How much kinetic energy do three carriers bring, on average, to an Auger event that actually happens? The activation energy $E_a$ is only the least they can bring. The mean isn't drawn below, but it follows from one height on the blue curve in panel (c).

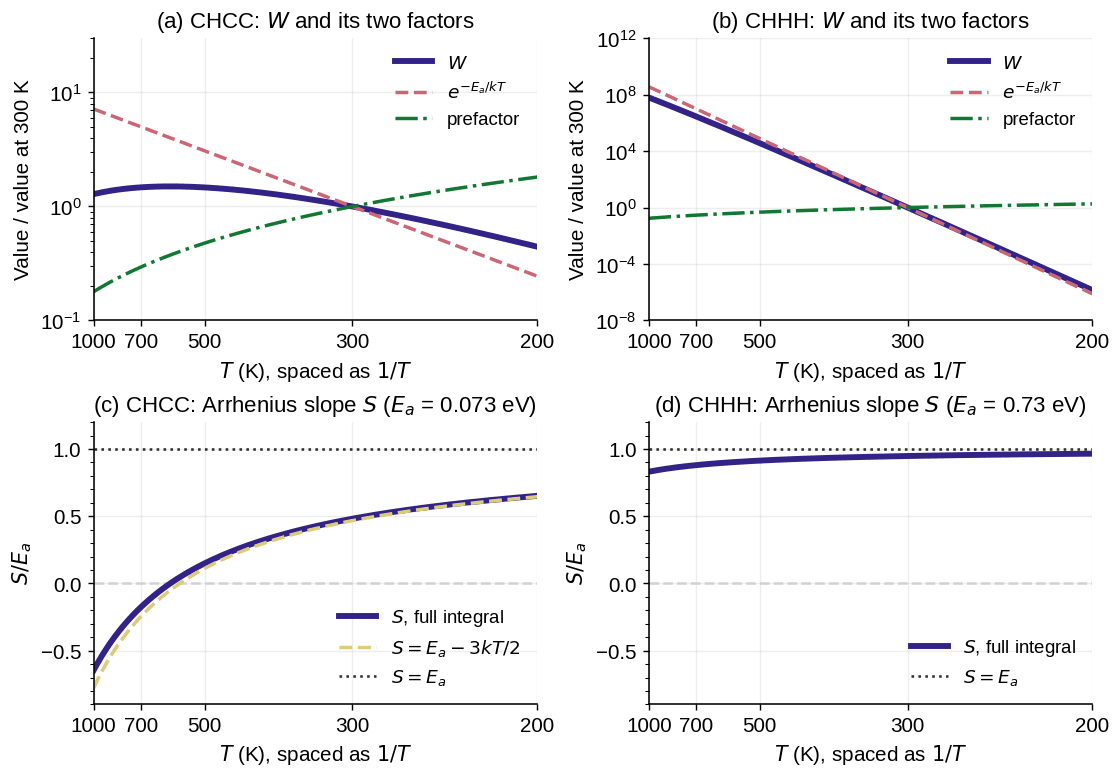

The model is a direct-gap semiconductor with parabolic bands, a fixed gap of 0.80 eV, and electron and heavy-hole masses of 0.05 and 0.50 free-electron masses. In CHCC, two electrons and a heavy hole enter and an energetic electron leaves. In CHHH, two heavy holes and an electron enter and an energetic heavy hole leaves. The carriers are nondegenerate and the matrix element is constant, so the Auger coefficient follows $W$, the thermal average of the energy-conserving delta function over momentum-conserving events.

**From slope to mean energy**

Let $K$ be the total initial kinetic energy of a triple and $\beta = 1/kT$. Then $W$ is a ratio of two sums with the same weight $e^{-\beta K}$: the numerator runs over triples that can recombine, the denominator over all triples. Differentiating the logarithm of each sum brings down a mean energy, so the Arrhenius slope is

$$S=-\frac{d\ln W}{d\beta}=\langle K\rangle_{\rm rec}-\langle K\rangle_{\rm all}.$$

Three classical carriers moving in three dimensions have $\langle K\rangle_{\rm all}=\tfrac92kT$. Hence

$$\langle K\rangle_{\rm rec}=S+\tfrac92kT .$$

This is exact within the model and needs no low-temperature expansion.

**The reading at 300 K**

In panel (c), the blue curve at 300 K lies just below the 0.5 gridline. I read $S/E_a=0.48\pm0.02$. With $E_a=0.073$ eV from the panel title and $kT=0.02585$ eV,

$$S=0.48\times0.073=0.035\ \text{eV},\qquad \tfrac92kT=0.116\ \text{eV},$$

$$\langle K\rangle_{\rm rec}=0.151\pm0.002\ \text{eV}.$$

The reading error contributes $0.02\times0.073\approx0.0015$ eV, which is small because most of the answer is the thermal term, known without the figure.

So the mean recombining triple carries about twice the threshold energy, although the Arrhenius slope is only about half of it. Adding the gap puts the outgoing electron at a mean energy of 0.95 eV above the conduction-band edge.

**Does the excess depend on the threshold?**

Panel (d) offers a test, with a threshold ten times higher. At 300 K its blue curve stands at $0.95\pm0.02$, so

$$\langle K\rangle_{\rm rec}=0.95\times0.73+0.116=0.81\pm0.015\ \text{eV}.$$

Subtracting the thresholds leaves an excess of $0.078\pm0.002$ eV for CHCC and $0.08\pm0.015$ eV for CHHH. Within the reading error these are equal, and both match $3kT=0.078$ eV.

The agreement has a simple origin. Just above threshold, the phase space for recombination grows as $(K-E_a)^2$. Multiplied by the Boltzmann factor, this gives a mean excess of $3kT$ whatever the masses. Subtracting $\tfrac92kT$ for the whole population then gives the yellow curve in (c), $S=E_a-\tfrac32kT$.

**The reading at 1000 K**

At the left edge of panel (c), the blue curve has fallen to $S/E_a=-0.65\pm0.02$. A negative slope might suggest that the threshold has disappeared. The same conversion says otherwise:

$$\langle K\rangle_{\rm rec}=-0.65\times0.073+4.5\times0.0862=0.340\pm0.002\ \text{eV}.$$

This is well above $E_a$, as it must be. But it is below the all-triple mean of 0.388 eV: the triples that recombine are, on average, *less* energetic than the population they come from.

To see how that can happen, split $K$ into the energy of the three carriers' common motion and that of their relative motion. Energy and momentum conservation tie the two together. In CHCC the common part must equal $E_a$ plus only one eleventh of the relative part, so it is held fairly close to $E_a$. In the whole population it averages $\tfrac32kT$, which is 0.129 eV at 1000 K. Recombination therefore excludes many triples for having too much common motion, as well as others for having too little.

The changeover is where the blue curve in (c) crosses zero, near 590 K. There the recombining triples have exactly the average energy, and $W$ in panel (a) passes through its maximum. To the left of that point, heating the carriers moves more weight out of the allowed region than into it.

**How far the numbers carry**

The quoted errors cover reading alone; the band model matters more. For a material with parameters like these, which resemble a 1.55 μm InGaAsP laser layer, a nonparabolic conduction band raises the CHCC threshold to about 0.17 eV. The value of 0.151 eV would then lie below the minimum cost, so it can't be carried over to such a laser. The slope relation itself survives a change of band shape, provided that the carriers stay nondegenerate and the bands and matrix element don't vary with temperature. The term $\tfrac92kT$ must then be replaced by the mean thermal energy in the new bands.